# Water entering an organotin film during bake: response to changed conditions

## Question

An organotin resist film of thickness $h=$ 20 nm lies on a substrate that neither takes up nor passes water. During the bake, water enters through the top surface and drives condensation. The model film has an assumed water diffusivity $D=$ 100 nm²/s and an assumed first-order rate constant $k=$ 0.4 s⁻¹ for the net consumption of water. A specification demands that the water concentration everywhere in the film be at least 0.5 times its value at the top.

Predict the sign and size of the effect on the mean condensation rate and on the depth uniformity, first by reasoning and then by calculation, when one condition is changed:

1. the thickness is doubled;
2. the rate constant $k$ is made four times as large;
3. the diffusivity $D$ is reduced to one quarter;
4. the water vapour pressure is doubled;
5. the bake temperature is raised from 423 K to 443 K;
6. water is supplied at the lower face as well, at the same concentration as at the top.

Each change starts from the original film. State which films meet the specification.

## Solution

### Premises and the basic result

The net reaction in the model is

$$2\,\text{Sn–X}+\text{H}_2\text{O}\rightarrow\text{Sn–O–Sn}+2\,\text{HX},$$

where X is a hydrolysable ligand. Hydrolysis is first order in water, and the Sn–OH groups condense at once where they form. The net consumption of one water molecule therefore marks the formation of one Sn–O–Sn bridge, and the local condensation rate per volume is $kc$. The supply of Sn–X is taken as large enough to keep $k$ constant, HX has no influence, and the water profile is steady.

Let $z$ be the depth below the top surface and $c_s$ the water concentration in the film at $z=0$. Diffusion into a thin slice balances consumption in it:

$$D\frac{d^2c}{dz^2}=kc,\qquad c(0)=c_s,\qquad \left.\frac{dc}{dz}\right|_{z=h}=0.$$

The last condition expresses the impermeable substrate. With

$$q=h\sqrt{k/D},$$

the solution is

$$c(z)=c_s\,\frac{\cosh[q(1-z/h)]}{\cosh q}.$$

A saturated film has $c=c_s$ at every depth and the rate $kc_s$. Averaging $kc$ over the depth and dividing by $kc_s$ gives the relative mean rate $\eta$. Setting $z=h$ gives the bottom-to-top concentration ratio $\rho$:

$$\eta(q)=\frac{\tanh q}{q},\qquad \rho(q)=\frac{1}{\cosh q}.$$

The mean rate per volume can be written in two ways:

$$\bar r=kc_s\,\eta(q)=\frac{c_s\sqrt{kD}}{h}\tanh q .$$

The first form contains the falling function $\eta$, the second the rising function $\tanh q$. Together they enclose the size of an effect before any number is inserted.

That $\eta$ falls follows from its logarithmic derivative,

$$\frac{d\ln\eta}{d\ln q}=\frac{2q}{\sinh 2q}-1<0,$$

because $\sinh x>x$ for $x>0$. The ratio $\rho$ falls because $\cosh q$ rises.

For the original film, $q=$ 1.26, $\eta=$ 0.674 and $\rho=$ 0.523.

### Rules for a doubled $q$

Changes 1, 2 and 3 all double $q$. The addition theorems of the hyperbolic functions give

$$\eta(2q)=\frac{\eta(q)}{1+\tanh^2 q},\qquad \rho(2q)=\frac{\rho(q)^2}{2-\rho(q)^2}.$$

Hence the three changed films share the values $\eta=$ 0.390 and $\rho=$ 0.158. Their profiles coincide when plotted against $z/h$. Their total rates per area, $h\bar r=khc_s\eta$, differ, because the product $kh$ differs.

### Change 1: thickness doubled

**Reasoning.** The added lower half consumes water that must first cross the upper half. The larger $q$ lowers $\eta$, so the mean rate per volume falls. In the second form of $\bar r$, the factor $1/h$ is halved while $\tanh q$ rises, so more than half of the mean rate remains. The total rate per area, $h\bar r$, is proportional to $\tanh q$ and rises, but by less than a factor of 2.

**Calculation.** The thickness is now 40 nm, and

$$\frac{\bar r_{\text{new}}}{\bar r_{\text{old}}}=\frac{1}{1+\tanh^2 q},\qquad \frac{(h\bar r)_{\text{new}}}{(h\bar r)_{\text{old}}}=\frac{2}{1+\tanh^2 q},$$

where $q$ is the original value. The factors are 0.579 for the mean rate per volume and 1.16 for the total rate per area. Doubling the film thus adds 15.8 % to the number of bridges formed per area and time.

### Change 2: rate constant four times as large

**Reasoning.** At an unchanged water profile, the rate would become four times as large. Faster consumption lowers the concentration below the surface, so the mean rate rises by less than a factor of 4. In the second form, $\sqrt{k}$ doubles and $\tanh q$ rises, so the factor exceeds 2. The uniformity becomes worse.

At the bottom, two effects compete: $k$ rises and $c(h)$ falls. The sign there needs a calculation.

**Calculation.** The mean rate is multiplied by

$$\frac{4}{1+\tanh^2 q}=\ \text{2.32}.$$

The rate at the bottom is

$$r_b=\frac{kc_s}{\cosh q}=\frac{Dc_s}{h^2}\,\frac{q^2}{\cosh q}.$$

At fixed $D$, $h$ and $c_s$ it has a stationary point where

$$q\tanh q=2 .$$

The left side rises steadily from zero, so there is one positive root, $q^*=$ 2.07. Below it $r_b$ rises with $k$, and above it $r_b$ falls. The corresponding rate constant is $k^*=q^{*2}D/h^2=$ 1.07 s⁻¹. The change from 0.4 s⁻¹ to 1.60 s⁻¹ passes over this maximum.

The net effect on the bottom rate is the factor

$$\frac{4\rho(2q)}{\rho(q)}=\frac{4\rho}{2-\rho^2},$$

with the original $\rho$ on the right. It exceeds 1 when $\rho^2+4\rho-2>0$, that is, when $\rho>\sqrt6-2=$ 0.449. The original film fulfils this condition, and the factor is 1.21. At $k^*$ the factor would be 1.27, so the last part of the increase in $k$ reduces the condensation rate at the substrate.

### Change 3: diffusivity reduced to one quarter

**Reasoning.** Consumption per water molecule is unchanged, but replacement from above is slower. The concentration falls at every depth below the surface, and so does the local rate. In the second form, $\sqrt D$ is halved while $\tanh q$ rises, so the mean rate keeps more than half of its former value.

**Calculation.** The mean rate is multiplied by

$$\frac{1}{1+\tanh^2 q}=\ \text{0.579},$$

which is the factor found for the doubled thickness. Here $h$ is unchanged, so the total rate per area carries the same factor and falls. In change 1 it rose. The bottom rate is multiplied by $\rho/(2-\rho^2)=$ 0.303, a stronger reduction than that of the mean.

### Change 4: water vapour pressure doubled

**Reasoning.** Let the surface concentration follow Henry's law, so that $c_s$ is proportional to the vapour pressure, and let $D$ and $k$ be independent of $c$. The diffusion equation is then linear. A doubled boundary value doubles the solution at every depth and leaves its shape unchanged.

**Calculation.** The parameter $q$ does not contain $c_s$. Hence $\eta$ and $\rho$ keep the values 0.674 and 0.523, while the mean rate and the bottom rate are both multiplied by 2. More humidity speeds up condensation in this model but does not improve its depth uniformity.

### Change 5: higher bake temperature

**Reasoning.** Let $k$ and $D$ follow Arrhenius laws with assumed activation energies $E_k=$ 0.9 eV and $E_D=$ 0.5 eV. The values of $k$ and $D$ stated in the question apply at 423 K, and the vapour pressure is adjusted to keep $c_s$ fixed. Since $E_k>E_D$, heating raises $k$ by a larger factor than $D$. Therefore $q$ rises and the uniformity becomes worse.

Let $f_k$ and $f_D$ be the factors by which $k$ and $D$ grow. The two forms of $\bar r$ enclose the factor for the mean rate:

$$\sqrt{f_kf_D}<\frac{\bar r_{\text{new}}}{\bar r_{\text{old}}}<f_k .$$

**Calculation.** With the initial temperature $T_1$ and the final temperature $T_2$,

$$f_k=\exp\!\left[\frac{E_k}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right],\qquad f_D=\exp\!\left[\frac{E_D}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

These give $f_k=$ 3.05 and $f_D=$ 1.86. The new parameter is $q\sqrt{f_k/f_D}=$ 1.62, with $\eta=$ 0.571 and $\rho=$ 0.381. The mean rate is multiplied by

$$f_k\,\frac{\eta_{\text{new}}}{\eta_{\text{old}}}=\ \text{2.58},$$

which lies between the bounds 2.38 and 3.05.

The apparent activation energy gives a second estimate. Differentiating $\ln\bar r$ at fixed $h$ and $c_s$ yields

$$\frac{\partial\ln\bar r}{\partial\ln k}=\frac12+\frac{q}{\sinh2q},\qquad \frac{\partial\ln\bar r}{\partial\ln D}=\frac12-\frac{q}{\sinh2q},$$

and therefore

$$E_{\text{app}}=E_k\left(\frac12+\frac{q}{\sinh2q}\right)+E_D\left(\frac12-\frac{q}{\sinh2q}\right).$$

At 423 K this is 0.781 eV. Held constant up to 443 K, it predicts a factor of 2.63. This estimate is larger than the full result because $q/\sinh2q$ falls as $q$ rises, which shifts weight from $E_k$ to the smaller $E_D$ during heating.

### Change 6: water supplied at both faces

**Reasoning.** The film is now symmetric about its middle plane, so no water crosses that plane. Each half is a film supplied from one side, with thickness $h/2$ and parameter $q/2$. Both the mean rate and the uniformity increase. The lowest concentration moves from the substrate to the middle of the film.

**Calculation.** The formulas for $\eta$ and $\rho$ apply with $q/2$. The doubling rule, read backwards, gives

$$\frac{\bar r_{\text{new}}}{\bar r_{\text{old}}}=\frac{\eta(q/2)}{\eta(q)}=1+\tanh^2\frac q2 .$$

This factor lies between 1 and 2, and here it is 1.31. The mean rate reaches 0.885 of the saturated value, and the concentration in the middle is 0.829 of that at the faces.

### Thickness limit and specification

Let $\rho_{\min}$ be the smallest permitted concentration ratio. For supply from the top, the condition $1/\cosh q\ge\rho_{\min}$ gives

$$h\le h_{\max}=\sqrt{\frac Dk}\;\operatorname{arcosh}\frac1{\rho_{\min}} .$$

For the original $D$ and $k$, the length $\sqrt{D/k}$ is 15.8 nm and the limit is 20.8 nm. The limit is halved when $k$ is made four times as large or $D$ is reduced to one quarter. It does not depend on $c_s$. Supply at both faces doubles it, since each half may then have the thickness $h_{\max}$.

Only the profiles of the original film, shared by change 4, and of the film supplied at both faces stay above the required ratio of 0.5 at every depth. The curves show $c/c_s$ against $z/h$, each with the $c_s$ of its own film; apart from the stated changes, $h=$ 20 nm, $D=$ 100 nm²/s and $k=$ 0.4 s⁻¹ are held fixed. The profiles for change 5 and for changes 1 to 3 fall below the limit before they reach the substrate.

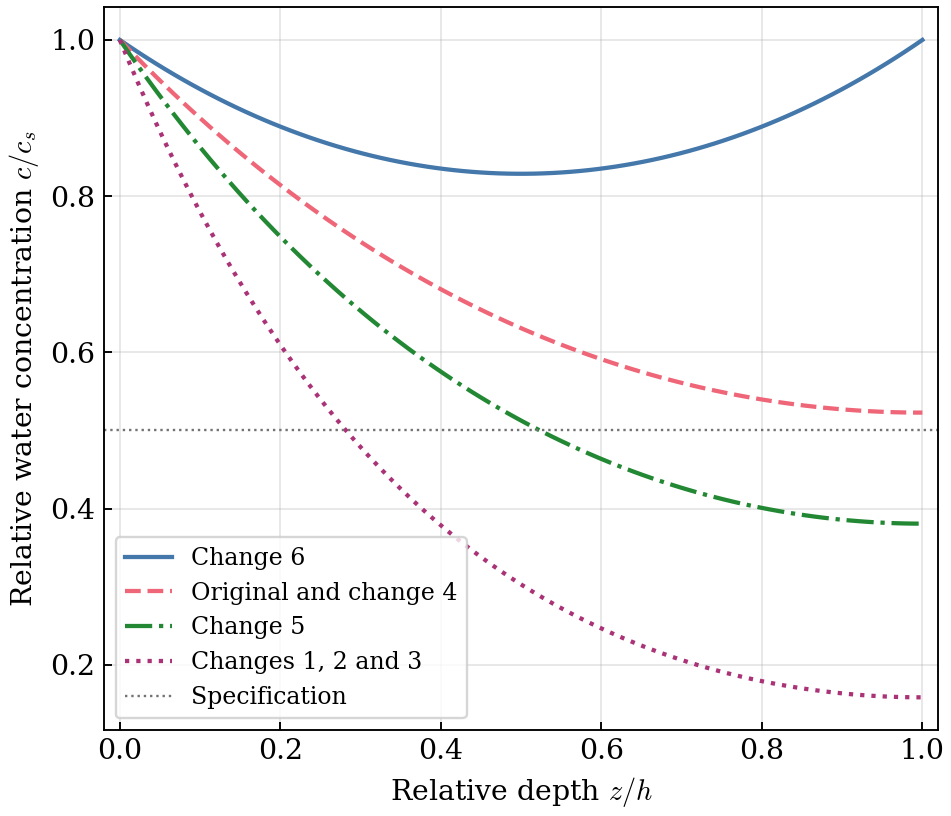

In the table, $q$ is the value inserted into $\eta$ and $\rho$, and the rate factor refers to the mean rate per volume relative to the original film.

| Film | $q$ | $\eta$ | Lowest $c/c_s$ | Rate factor | Limit (nm) | Specification |
|---|---:|---:|---:|---:|---:|---|
| Original | 1.26 | 0.674 | 0.523 | 1 | 20.8 | met |
| 1. Thickness doubled | 2.53 | 0.390 | 0.158 | 0.579 | 20.8 | missed |
| 2. $k$ four times as large | 2.53 | 0.390 | 0.158 | 2.32 | 10.4 | missed |
| 3. $D$ at one quarter | 2.53 | 0.390 | 0.158 | 0.579 | 10.4 | missed |
| 4. Vapour pressure doubled | 1.26 | 0.674 | 0.523 | 2 | 20.8 | met |
| 5. Higher temperature | 1.62 | 0.571 | 0.381 | 2.58 | 16.3 | missed |
| 6. Supply at both faces | 0.632 | 0.885 | 0.829 | 1.31 | 41.6 | met |

Changes 2 and 5 raise the mean rate and still miss the specification: they speed up consumption more than diffusion. Change 4 raises the rate at unchanged uniformity, and change 6 raises both. These numerical results belong to the model film with its assumed $D$, $k$, $E_k$ and $E_D$.